# Cooling length of a flame-arrester channel

Dear colleague,

The length over which a model gas cools to a prescribed bulk temperature follows from one energy balance and one heat-transfer coefficient. I derive both below, then evaluate the length with an assumed diffusivity.

## Premises and symbols

The channel is round, with diameter $d$ and a clean wall at uniform temperature $T_w$. The axial coordinate $x$ starts at the entry. The gas has constant density $\rho$, specific heat $c_p$ and thermal conductivity $k$, hence constant thermal diffusivity $\alpha=k/(\rho c_p)$. The flow is steady, with mean speed $U$.

I replace the silane-air combustion gas by a model gas: a single gas that neither reacts, condenses, deposits solids nor radiates inside the channel. Axial conduction, viscous heating and pressure work are omitted from the energy balance.

The bulk temperature $T_m(x)$ is the average weighted by the axial velocity $u$:

$$T_m=\frac{1}{U\pi d^2/4}\int uT\,dA .$$

It equals $T_b$ at the entry and must fall to a prescribed $T_e$ at the exit, where $T_b>T_e>T_w$. The heat flux into the wall defines the heat-transfer coefficient $h$ and the Nusselt number:

$$q=h(T_m-T_w),\qquad \mathrm{Nu}=\frac{hd}{k}.$$

## Energy balance and length

Take a slice of gas between $x$ and $x+dx$. The enthalpy flow through a cross-section is $\rho c_pU(\pi d^2/4)T_m$, apart from a constant that cancels between the two faces. The slice touches a wall area $\pi d\,dx$. In steady flow, the loss of enthalpy flow equals the heat given to the wall:

$$\rho c_pU\frac{\pi d^2}{4}\frac{dT_m}{dx}
=-\frac{\mathrm{Nu}\,k}{d}\,\pi d\,(T_m-T_w).$$

Dividing by the factor before the derivative gives

$$\frac{dT_m}{dx}=-\frac{4\,\mathrm{Nu}\,\alpha}{Ud^2}(T_m-T_w).$$

Let Nu be independent of $x$; the next section shows a flow for which this holds. Since $T_m>T_w$, the variables can be separated and integrated from entry to exit:

$$\int_{T_b}^{T_e}\frac{dT_m}{T_m-T_w}
=-\frac{4\,\mathrm{Nu}\,\alpha}{Ud^2}\int_0^L dx .$$

The left side is $-\ln[(T_b-T_w)/(T_e-T_w)]$. Therefore

$$\boxed{L=\frac{Ud^2}{4\,\mathrm{Nu}\,\alpha}
\ln\frac{T_b-T_w}{T_e-T_w}}$$

With the mass flow $\dot m=\rho U\pi d^2/4$, the same result reads

$$L=\frac{\dot m c_p}{\pi\,\mathrm{Nu}\,k}\ln\frac{T_b-T_w}{T_e-T_w}.$$

At fixed mass flow per channel and fixed Nu, the diameter drops out. At fixed mean speed and fixed Nu, halving the diameter divides the length by four.

## The Nusselt number

Now let the flow be laminar and fully developed. With $\eta=2r/d$, where $r$ is the distance from the axis, Poiseuille's law gives $u=2U(1-\eta^2)$.

For a ring of gas between $r$ and $r+dr$, the gain in enthalpy flow equals the net radial conduction into it:

$$\rho c_p u\frac{\partial T}{\partial x}
=\frac{k}{r}\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).$$

Seek a profile that keeps its shape, $T-T_w=A\,\phi(\eta)e^{-\beta x}$, with constant $A$. Substitution gives

$$-2U(1-\eta^2)\beta\phi=\frac{4\alpha}{d^2}\frac{1}{\eta}(\eta\phi')',$$

or, after multiplication by $\eta d^2/(4\alpha)$,

$$(\eta\phi')'+\lambda^2\eta(1-\eta^2)\phi=0,\qquad
\beta=\frac{2\lambda^2\alpha}{Ud^2}.$$

The conditions are regularity at the axis and $\phi(1)=0$ at the wall.

To find Nu, integrate this equation over $0<\eta<1$. The term $\eta\phi'$ vanishes at the axis, so

$$-\phi'(1)=\lambda^2 J,\qquad J=\int_0^1\eta(1-\eta^2)\phi\,d\eta .$$

The definition of the bulk temperature gives $T_m-T_w=4AJe^{-\beta x}$. Fourier's law gives the wall flux $q=-(2k/d)A\phi'(1)e^{-\beta x}$. Their ratio is $h=k\lambda^2/(2d)$, hence

$$\mathrm{Nu}=\frac{\lambda^2}{2}.$$

This is independent of $x$, as the integration for $L$ required. It also turns $\beta$ into $4\,\mathrm{Nu}\,\alpha/(Ud^2)$, the decay rate found from the slice.

To find $\lambda$, set $s=\lambda\eta^2$ and $\phi=e^{-s/2}F(s)$. Because $d/d\eta=2\lambda\eta\,d/ds$, the radial equation first becomes

$$\frac{d}{ds}\left(s\frac{d\phi}{ds}\right)+\frac{\lambda-s}{4}\phi=0,$$

and then Kummer's equation

$$sF''+(1-s)F'-\left(\frac12-\frac{\lambda}{4}\right)F=0 .$$

Its solution regular at $s=0$, normalised to $F(0)=1$, is the confluent hypergeometric function $M(\tfrac12-\tfrac{\lambda}{4},1,s)$. The wall condition is therefore

$$M\left(\frac12-\frac{\lambda}{4},1,\lambda\right)=0 .$$

A root lies between 2 and 4. At $\lambda=2$ the function equals 1. At $\lambda=4$ its series begins $1-2$ and all later terms are negative.

For $2<\lambda<4$, every coefficient of the series in $s$ after the first is negative, so $F$ falls steadily from 1 and first reaches zero at the wall. By Sturm's oscillation theorem, a mode without an interior zero belongs to the lowest eigenvalue. Thus the root is the lowest one:

$$\lambda_1=2.7044,\qquad \mathrm{Nu}=\frac{\lambda_1^2}{2}=3.657.$$

The boxed length with this Nu applies when the temperature profile at the entry already has the shape $\phi_1$.

## If the entry temperature is uniform

Suppose instead that the gas enters at $T_b$ across the whole section, with the same velocity profile. Write

$$\langle f\rangle=\int_0^1\eta(1-\eta^2)f\,d\eta .$$

By Sturm–Liouville theory, the modes $\phi_n$ are complete and orthogonal with this weight. Expanding the uniform entry profile gives $1=\sum_n c_n\phi_n$ with $c_n=\langle\phi_n\rangle/\langle\phi_n^2\rangle$. Each mode decays at its own rate $\beta_n$, so

$$\frac{T_m(x)-T_w}{T_b-T_w}=\sum_n C_ne^{-\beta_nx},\qquad
C_n=\frac{4\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle}\ge0 .$$

At $x=0$ the left side is 1, hence $\sum_n C_n=1$. Since $\beta_n\ge\beta_1$,

$$C_1e^{-\beta_1x}\le\frac{T_m(x)-T_w}{T_b-T_w}\le e^{-\beta_1x}.$$

Let $L_u$ be the length at which this gas reaches $T_e$. Setting the middle expression equal to $(T_e-T_w)/(T_b-T_w)$ and taking logarithms gives

$$L-\frac{\ln(1/C_1)}{\beta_1}\le L_u\le L .$$

The boxed length is thus sufficient for uniform entry too. The lowest mode gives $C_1=0.8191$.

## Your test channel

Take the model gas entering a clean channel of diameter 1 mm at a mean speed of 10 m/s. The entry bulk temperature is 1500 K, the wall is at 300 K, and the prescribed exit bulk temperature is 400 K. I use an assumed constant thermal diffusivity of 1.5 × 10⁻⁴ m²/s. The flow is taken as laminar and fully developed, so $\mathrm{Nu}=3.657$.

The temperature factor is

$$\ln\frac{T_b-T_w}{T_e-T_w}=2.485,$$

and the decay length is

$$\frac{1}{\beta_1}=\frac{Ud^2}{4\,\mathrm{Nu}\,\alpha}=4.56\ \text{mm}.$$

Their product is the cooling length for the developed entry profile:

$$L=11.3\ \text{mm}.$$

For uniform entry temperature, the bounds place the required length between 10.4 mm and 11.3 mm. These lengths belong to the model gas with the assumed diffusivity. Within the stated premises, the length $L$ suffices to reach the prescribed bulk temperature for either entry profile; the derivation contains no ignition criterion, so it does not by itself establish that a flame is stopped.

The bulk temperature excess $T_m-T_w$ is plotted on a logarithmic scale against the distance $x$ from the entry, with $d=1$ mm, $U=10$ m/s, $T_b=1500$ K, $T_w=300$ K and $\alpha=1.5 \times 10^{-4}$ m²/s held fixed. The upper line is the developed entry profile, which falls to the prescribed excess of 100 K at $x=L$. For uniform entry temperature the excess lies between the two lines, so it reaches the prescribed value between their crossings with the horizontal line.

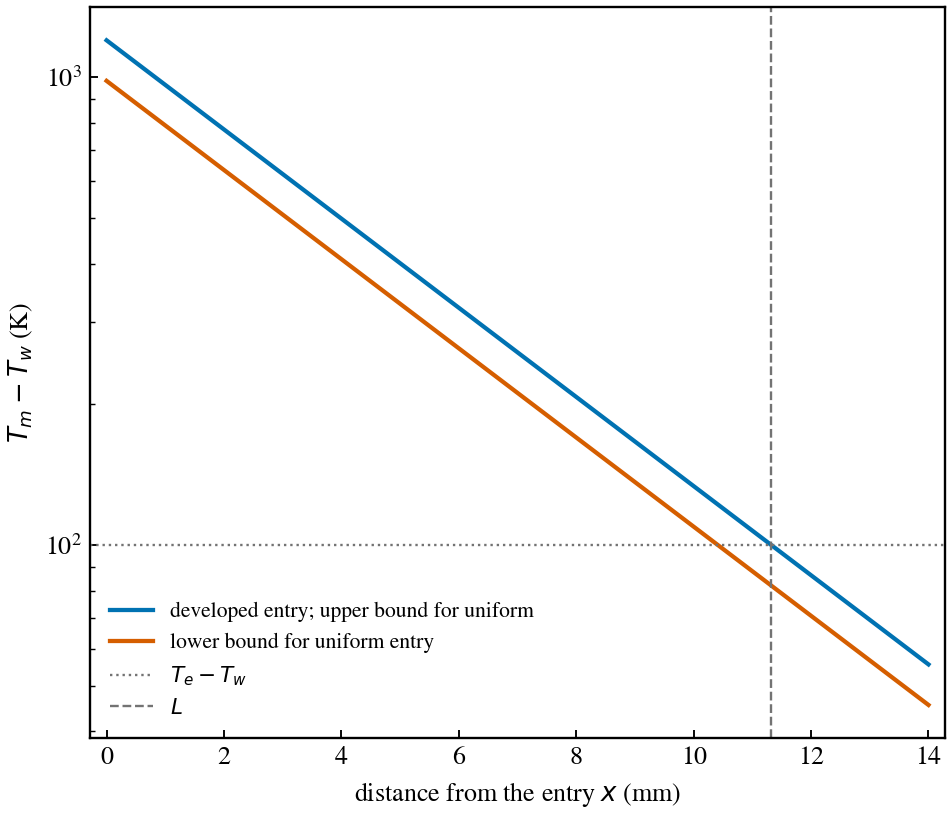

